\section{Vacancy formation parameters and equilibration in a spike anneal}

\paragraph{Equilibrium law.}
Consider $n$ neutral defects of one kind, vacancies or interstitials, in a crystal region of $N$ lattice sites. The region exchanges atoms with perfect crystal at fixed temperature $T$ and pressure. Each defect has formation enthalpy $H_f$ and entropy $S_f$, both independent of $T$; $S_f$ excludes configurational entropy. Let $g$ count defect sites times orientations per lattice site. For independent defects with $1\ll n\ll N$, the number of arrangements is $(gN)^n/n!$ to leading order. With Stirling's formula,
\begin{equation}
G(n)=n(H_f-TS_f)-kT\left[n\ln(gN)-n\ln n+n\right].
\end{equation}
Setting $\partial G/\partial n=0$ and writing $N_s$ for the lattice site density gives
\begin{equation}
C_{\rm eq}=gN_s\,e^{S_f/k}e^{-H_f/kT}.
\end{equation}

\paragraph{Data.}
The following vacancy readings for a model silicon crystal are made up for this exercise and rounded. The first three were taken at equilibrium.

\begin{center}
\begin{tabular}{cc}
$T_i$ (K) & $C_i$ ($\mu\mathrm{m}^{-3}$)\\ \hline
1200 & 0.043\\
1300 & 0.58\\
1400 & 6.1
\end{tabular}
\end{center}

A fourth reading, $C_m=0.67\ \mu\mathrm{m}^{-3}$, follows a hold of $t_m=2$ s at 1050 $^\circ$C ($T_p=(1050+273.15)\ \mathrm{K}=1323.15$ K), starting without vacancies. All four have independent relative standard uncertainties $u=0.05$; temperatures and times are taken as exact. The model assumes $N_s=50\ \mathrm{nm}^{-3}$ and $g=1$. Find $H_f$, $S_f$ and the relaxation time $\tau$, then compare equilibration with a spike of duration $t_s=1$ s.

\paragraph{Formation parameters.}
Let $x_i=1/(kT_i)$ and $Y_i=\ln[C_i/(gN_s)]$, so that $Y=S_f/k-H_fx$. Bars denote means over the three equilibrium readings, and $Q=\sum_i(x_i-\bar x)^2$. Least squares gives
\begin{equation}
H_f=-\frac{1}{Q}\sum_i(x_i-\bar x)Y_i,\qquad
\frac{S_f}{k}=\bar Y+H_f\bar x.
\end{equation}
To first order each $Y_i$ has standard uncertainty $u$. Because $\sum_i(x_i-\bar x)=0$, the errors of $\bar Y$ and $H_f$ are uncorrelated, hence
\begin{equation}
\sigma_H=\frac{u}{\sqrt Q},\qquad
\sigma_{S/k}=u\sqrt{\frac13+\frac{\bar x^2}{Q}}.
\end{equation}
The results are $H_f=3.58\pm0.05$ eV and $S_f/k=6.9\pm0.5$.

At $x_p=1/(kT_p)$ the fitted line gives $C_{\rm eq}=1.06\ \mu\mathrm{m}^{-3}$, with relative uncertainty
\begin{equation}
\sigma_p=u\sqrt{\frac13+\frac{(x_p-\bar x)^2}{Q}}=0.030.
\end{equation}

\paragraph{Relaxation time.}
Assume $dC/dt=(C_{\rm eq}-C)/\tau$ at constant temperature. With $C(0)=0$ and $f=C_m/C_{\rm eq}$,
\begin{equation}
C(t)=C_{\rm eq}(1-e^{-t/\tau}),\qquad
\tau=-\frac{t_m}{\ln(1-f)}.
\end{equation}
Differentiation, with independent errors in $C_m$ and $C_{\rm eq}$, yields
\begin{equation}
\frac{\sigma_\tau}{\tau}=\frac{\tau}{t_m}\frac{f}{1-f}\sqrt{u^2+\sigma_p^2}.
\end{equation}
Thus $\tau=2.0\pm0.2$ s.

A common calibration factor $\lambda$ on all four concentrations adds $\ln\lambda$ to $S_f/k$. It leaves $H_f$ unchanged and cancels in $f$, so $\tau$ is unchanged too.

\paragraph{Spike anneal.}
Represent the spike by a hold at $T_p$ for $t_s$, starting without vacancies. The fraction of equilibrium reached, and its uncertainty, are
\begin{equation}
p=1-e^{-t_s/\tau},\qquad
\sigma_{\rm frac}=\frac{t_s}{\tau}e^{-t_s/\tau}\frac{\sigma_\tau}{\tau},
\end{equation}
or $p=0.39\pm0.03$. Coming within a fraction $\varepsilon=0.05$ of $C_{\rm eq}$ takes
\begin{equation}
t_{\rm eq}=\tau\ln(1/\varepsilon)=6.0\pm0.6\ \mathrm{s}.
\end{equation}
The spike is shorter than $t_{\rm eq}$ by more than three standard uncertainties. In this model the vacancies therefore do not reach equilibrium within the chosen tolerance.

The plot below shows the fraction $C/C_{\rm eq}$ against hold time $t$ at 1050 $^\circ$C, starting without vacancies and with $\tau$ fixed at its fitted value of 2.0 s. At the end of the spike, $t_s$, the curve is still rising steeply and lies far below the tolerance level $1-\varepsilon$, which it reaches only at $t_{\rm eq}$.

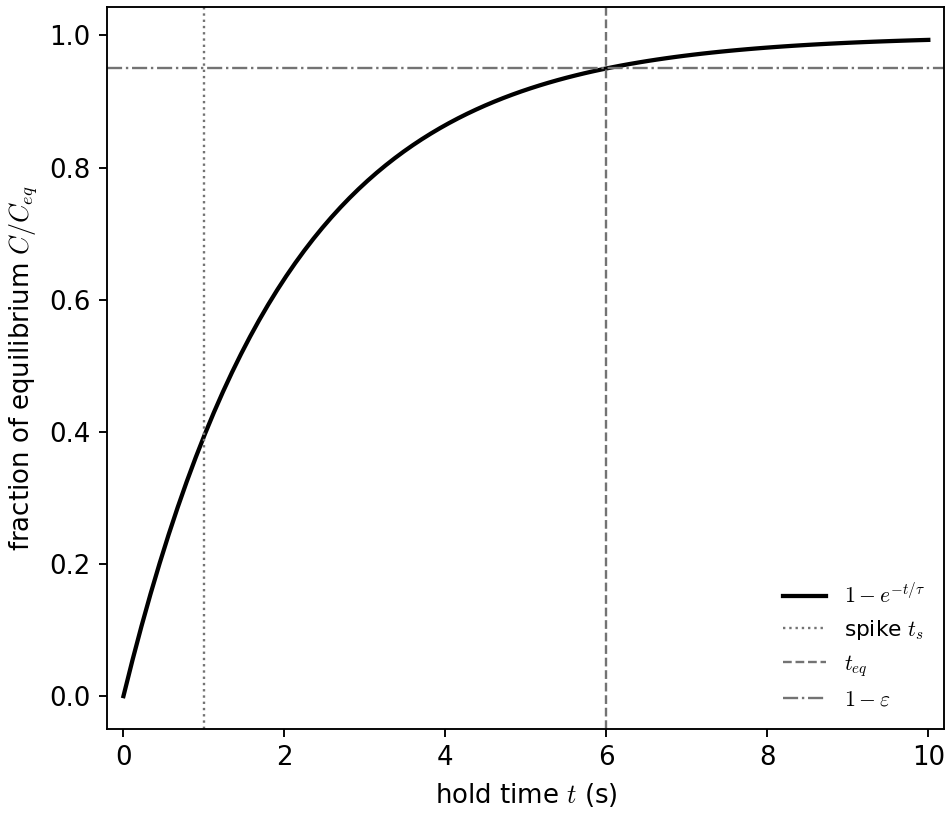

